\section{Branching between silicidation and nitridation of a titanium film}

A titanium film on silicon, annealed in nitrogen, is consumed from two sides. Silicide grows from the silicon interface upwards, and nitride grows from the gas surface downwards. If the silicide has consumed a metal thickness $a_S\sqrt t$ and the nitride a metal thickness $a_N\sqrt t$ by time $t$, then the metal is used up at
\begin{equation}
t^*=\frac{h^2}{(a_S+a_N)^2},
\label{eq:tstar}
\end{equation}
where $h$ is the initial film thickness, and the fraction of the titanium that ends as silicide is
\begin{equation}
f_S=\frac{a_S}{a_S+a_N}.
\label{eq:fraction}
\end{equation}
This page derives both square-root laws from diffusion through the products, obtains the two results, and then works out how the fraction responds to temperature and to a slow interface reaction.

\subsection{Premises and conventions}

\begin{enumerate}
\item The film is flat and laterally uniform. Its titanium atoms have atomic volume $\Omega$.
\item The products are TiSi$_2$ below and TiN above. The unreacted metal takes up neither silicon nor nitrogen, and no titanium leaves the film.
\item In each product the foreign species (silicon or nitrogen) diffuses, while the titanium of that product stays in place. The reaction takes place where the product meets the metal.
\item The concentrations of the diffusing species at the two faces of a product layer are fixed. The diffusivity is uniform in the layer, and the flux is the same at every depth in it (quasi-steady diffusion).
\item The temperature is constant from $t=0$, no product exists at $t=0$, and neither silicon nor nitrogen runs out.
\item Silicide and nitride exchange no titanium, either during growth or after they meet.
\end{enumerate}

The index $i$ stands for $S$ (silicide) or $N$ (nitride). The amount of titanium in a product is stated as an \emph{equivalent metal thickness} $m_i$: if the product holds $\nu_i$ titanium atoms per unit area, then $m_i=\Omega\nu_i$. This is the thickness those atoms had in the original film. With this convention the swelling of the film during reaction does not enter the titanium balance, and fractions of $h$ are atomic fractions of titanium.

The product itself has thickness $x_i=r_i m_i$. Here $r_i$ is the product volume per titanium atom divided by $\Omega$, a constant for a fixed composition.

\subsection{Step 1: the square-root law of each product}

Let $z$ run through the layer in the direction of diffusion. Fick's first law, with the flux measured relative to the titanium of the product, reads $J_i=-D_i\,dC_i/dz$. Since $J_i$ and $D_i$ do not vary with $z$, integration across the layer gives
\begin{equation}
J_i x_i=D_i\,\Delta C_i ,
\label{eq:fick}
\end{equation}
where $\Delta C_i>0$ is the concentration at the supply face minus that at the reaction face.

Each titanium atom converted needs $n_i$ foreign atoms, with $n_S=2$ and $n_N=1$. Titanium is converted at the rate $\Omega^{-1}dm_i/dt$ per unit area, so the atom balance at the reaction face is
\begin{equation}
J_i=\frac{n_i}{\Omega}\frac{dm_i}{dt}.
\label{eq:balance}
\end{equation}
Equating the two expressions for $J_i$ and inserting $x_i=r_im_i$ yields
\begin{equation}
\frac{dm_i}{dt}=\frac{\Omega D_i\,\Delta C_i}{n_i r_i}\,\frac{1}{m_i}.
\label{eq:ode}
\end{equation}
Multiplication by $2m_i$ turns the left side into the derivative of $m_i^2$:
\begin{equation}
\frac{d(m_i^2)}{dt}=K_i,\qquad
K_i=\frac{2\,\Omega D_i\,\Delta C_i}{n_i r_i}.
\label{eq:K}
\end{equation}
The constant $K_i$ has the dimension of length squared per time. With $m_i(0)=0$, integration gives
\begin{equation}
m_i(t)=a_i\sqrt t,\qquad a_i=\sqrt{K_i}.
\label{eq:parabolic}
\end{equation}

Two properties of this solution are needed below. First, $a_i$ does not contain $h$. Second, $a_S$ contains no property of the nitride and $a_N$ none of the silicide. The two layers therefore grow independently as long as metal remains between them.

\subsection{Step 2: the time of full consumption}

By premises 2 and 6, every titanium atom is in the silicide, in the nitride or in the remaining metal. The remaining metal thickness is therefore
\begin{equation}
m_M(t)=h-m_S(t)-m_N(t)=h-(a_S+a_N)\sqrt t .
\label{eq:remaining}
\end{equation}
It falls steadily from $h$ and reaches zero once, when $(a_S+a_N)\sqrt{t^*}=h$. Squaring gives \eqref{eq:tstar}. At fixed temperature a film of twice the thickness thus needs four times as long.

The growth laws \eqref{eq:parabolic} hold up to $t^*$. Beyond it there is no metal left to convert, and continuing the square roots would assign more titanium to the products than the film contained.

\subsection{Step 3: the branching fraction}

At $t^*$ the silicide holds the equivalent metal thickness
\begin{equation}
m_S(t^*)=a_S\sqrt{t^*}=\frac{a_S}{a_S+a_N}\,h .
\end{equation}
Division by $h$ gives \eqref{eq:fraction}. The same steps for the nitride give $f_N=a_N/(a_S+a_N)$, and $f_S+f_N=1$, as the titanium balance demands.

For $t>t^*$ both amounts stay fixed, because no metal remains and the products exchange no titanium. The fraction of the original titanium present as silicide at any time is therefore
\begin{equation}
F_S(t)=
\begin{cases}
f_S\sqrt{t/t^*}, & 0\le t\le t^*,\\[2pt]
f_S, & t\ge t^* .
\end{cases}
\label{eq:history}
\end{equation}
The first line follows from $a_S\sqrt t/h$ on replacing $h$ by $(a_S+a_N)\sqrt{t^*}$.

The growth rates show why the thickness drops out. Differentiating \eqref{eq:parabolic} gives, at every $t$ between $0$ and $t^*$,
\begin{equation}
\frac{dm_S/dt}{dm_N/dt}=\frac{a_S}{a_N}.
\end{equation}
Each newly consumed portion of metal is divided in the same ratio. Stopping early or late, which is what a thin or a thick film does, leaves the ratio of the totals unchanged.

\subsection{Which constants enter the ratio}

Measured growth data can be stated as $K_i$ or as $a_i$, and the two must not be interchanged. In terms of $K_i$ the fraction is
\begin{equation}
f_S=\frac{\sqrt{K_S}}{\sqrt{K_S}+\sqrt{K_N}},
\label{eq:fK}
\end{equation}
so a fourfold increase of $K_S/K_N$ doubles the ratio of silicided to nitrided metal. Inserting \eqref{eq:K} with $n_S=2$ and $n_N=1$ gives
\begin{equation}
\frac{f_S}{f_N}=\frac{a_S}{a_N}
=\sqrt{\frac{D_S\,\Delta C_S\,r_N}{2\,D_N\,\Delta C_N\,r_S}} .
\end{equation}
The atomic volume of the metal has cancelled.

If $K_i$ refers instead to the thickness of the product, $x_i^2=K_i^{(x)}t$, then $x_i=r_im_i$ requires the conversion $K_i=K_i^{(x)}/r_i^2$ before \eqref{eq:fK} is used.

\subsection{Silicon taken from the p$^+$ region}

The silicide contains two silicon atoms per titanium atom. Let $\Omega_{\mathrm{Si}}$ be the atomic volume of the silicon crystal. If the silicon is removed uniformly over the contact area, the depth removed is
\begin{equation}
d_{\mathrm{Si}}=\sigma\,m_S,\qquad \sigma=\frac{2\,\Omega_{\mathrm{Si}}}{\Omega},
\end{equation}
and after full consumption
\begin{equation}
d_{\mathrm{Si}}=\sigma f_S h .
\label{eq:dsi}
\end{equation}
The fraction $f_S$ is independent of the film thickness, but the silicon depth is proportional to it. If the lower boundary of a p$^+$ region of initial depth $w$ stays in place, the depth $w-\sigma f_Sh$ remains under the silicide, provided this difference is positive.

\subsection{Temperature dependence}

Suppose each growth constant follows an Arrhenius law with constant activation energy, $K_i=K_{i0}\exp(-E_i/k_BT)$. Since $f_S/(1-f_S)=\sqrt{K_S/K_N}$,
\begin{equation}
\ln\frac{f_S}{1-f_S}=\frac12\ln\frac{K_{S0}}{K_{N0}}-\frac{E_S-E_N}{2k_BT}.
\label{eq:logit}
\end{equation}
The derivative of the left side with respect to $T$ is $(df_S/dT)/[f_S(1-f_S)]$. Hence
\begin{equation}
\frac{df_S}{dT}=f_S(1-f_S)\,\frac{E_S-E_N}{2k_BT^2}.
\label{eq:slope}
\end{equation}
Heating favours the product with the larger activation energy. With equal energies, the fraction does not depend on the anneal temperature, although $t^*$ does.

A temperature that varies during the anneal replaces premise 5. Equation \eqref{eq:K} still holds at each instant, so
\begin{equation}
m_i^2(t)=\int_0^t K_i(t')\,dt' .
\label{eq:ramp}
\end{equation}
At the moment of full consumption, $(f_S/f_N)^2$ is the ratio of the two integrals. This ratio is the average of $K_S/K_N$ over the anneal up to that moment, weighted with $K_N$. The fraction therefore lies between the smallest and the largest isothermal values met on the way. If $E_S\neq E_N$, it can depend on $h$, because a thicker film samples more of the schedule.

\subsection{A slow silicide reaction makes the fraction depend on thickness}

The independence of $h$ was derived in Step 3 with both products following the square-root law \eqref{eq:parabolic}. Now let the silicide reaction have a finite rate. Silicon arrives at the reaction face with concentration $C_r$ and is consumed there at the rate $k(C_r-C_e)$ per unit area, where $k$ is a reaction velocity and $C_e$ the concentration at which the reaction stops. With $C_0$ at the supply face,
\begin{equation}
J_S=\frac{D_S(C_0-C_r)}{x_S}=k(C_r-C_e).
\end{equation}
Solving each equality for its concentration difference and adding the two eliminates $C_r$:
\begin{equation}
J_S=\frac{\Delta C_S}{x_S/D_S+1/k},\qquad \Delta C_S=C_0-C_e .
\end{equation}
The balance \eqref{eq:balance}, with $x_S=r_Sm_S$, becomes
\begin{equation}
\left(\frac{r_Sm_S}{D_S}+\frac1k\right)\frac{dm_S}{dt}=\frac{\Omega\,\Delta C_S}{n_S}.
\end{equation}
Integrating from $m_S(0)=0$ and multiplying by $2D_S/r_S$ gives
\begin{equation}
m_S^2+2b\,m_S=K_St,\qquad b=\frac{D_S}{k\,r_S}.
\label{eq:linpar}
\end{equation}

The nitride still obeys $m_N^2=K_Nt$. Let $g$ be the silicided fraction at full consumption, so that $m_S=gh$ and $m_N=(1-g)h$. With $\kappa=K_S/K_N$ and $\beta=b/h$, elimination of $t$ yields
\begin{equation}
g^2+2\beta g=\kappa(1-g)^2 .
\end{equation}
Dividing by $g^2$ and writing $y=1/g$ gives $\kappa y^2-2(\kappa+\beta)y+\kappa-1=0$, with roots
\begin{equation}
y=\frac{\kappa+\beta\pm\sqrt{\beta^2+2\kappa\beta+\kappa}}{\kappa}.
\end{equation}
A fraction below one requires $y>1$. The square root exceeds $\beta$, so the lower sign gives $y<1$ and is discarded. The upper sign gives
\begin{equation}
g=\frac{\kappa}{\kappa+\beta+\sqrt{\beta^2+2\kappa\beta+\kappa}} .
\label{eq:g}
\end{equation}

For $b=0$ this is $\sqrt\kappa/(1+\sqrt\kappa)$, which is \eqref{eq:fK}. For $b>0$ the denominator grows with $\beta$, so thinner films end with a smaller silicide fraction. In the limit $h\to0$ the fraction tends to zero as $\kappa h/(2b)$, and in the limit $h\to\infty$ it returns to $f_S$. A silicide fraction that rises with film thickness at fixed temperature is thus what a slow silicide reaction produces in this model.

The full fraction $g$ of \eqref{eq:g} is compared here with the smaller of its two limits, $\kappa h/(2b)$ for thin films and $f_S$ for thick ones, as a function of $h/b$ at an assumed ratio $\kappa=6$. The full result lies below both limits and falls short by the largest factor where they meet, at $h/b=0.237$: there $g$ is 0.318, while both limits give 0.710.

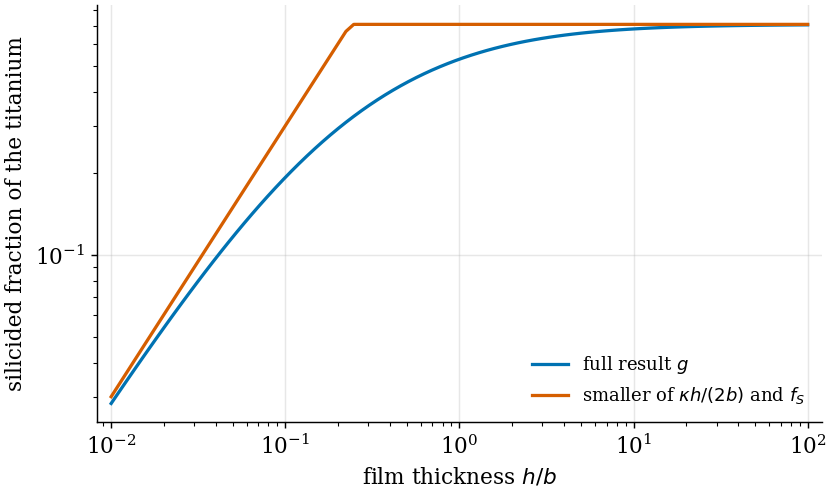

\subsection{Numerical illustration: titanium on p$^+$ silicon at 700 $^\circ$C}

Take a titanium film of thickness $h=40$ nm on p$^+$ silicon, annealed in nitrogen for 30 s at 700 $^\circ$C. The calculation uses the square-root laws of Step 1 and the following assumed model parameters:
\begin{itemize}
\item growth constants at 700 $^\circ$C, in equivalent metal thickness: $K_S=60$ nm$^2$/s and $K_N=10$ nm$^2$/s (assumed);
\item silicon depth per silicided metal thickness: $\sigma=2.2$ (assumed);
\item initial depth of the p$^+$ region: $w=150$ nm (assumed);
\item activation energies: $E_S=1.8$ eV and $E_N=2.2$ eV (assumed).
\end{itemize}

The square roots of the growth constants are $a_S=7.75$ nm\,s$^{-1/2}$ and $a_N=3.16$ nm\,s$^{-1/2}$. Equation \eqref{eq:tstar} gives $t^*=13.4$ s, which is shorter than the anneal, so the final fraction applies. Equation \eqref{eq:fraction} then gives
\begin{equation}
f_S=0.710,\qquad f_N=0.290.
\end{equation}
Of the original metal, 28.4 nm ends in the silicide and 11.6 nm in the nitride. By \eqref{eq:dsi} the silicide takes 62.5 nm of silicon, and 87.5 nm of the p$^+$ region remains beneath it.

Repeating the anneal at 750 $^\circ$C, with the growth constants scaled by their Arrhenius factors (absolute temperature: Celsius value plus 273.15 K), gives
\begin{center}
\begin{tabular}{lcc}
Anneal temperature ($^\circ$C) & $t^*$ (s) & $f_S$ \\
\hline
700 & 13.4 & 0.710 \\
750 & 4.39 & 0.686
\end{tabular}
\end{center}
The hotter anneal consumes the film sooner but leaves less of it as silicide, because the assumed activation energy of the nitride is the larger one. These numbers belong to the model with its assumed parameters. Doubling $h$ at either temperature would multiply $t^*$ by four and leave $f_S$ as it stands.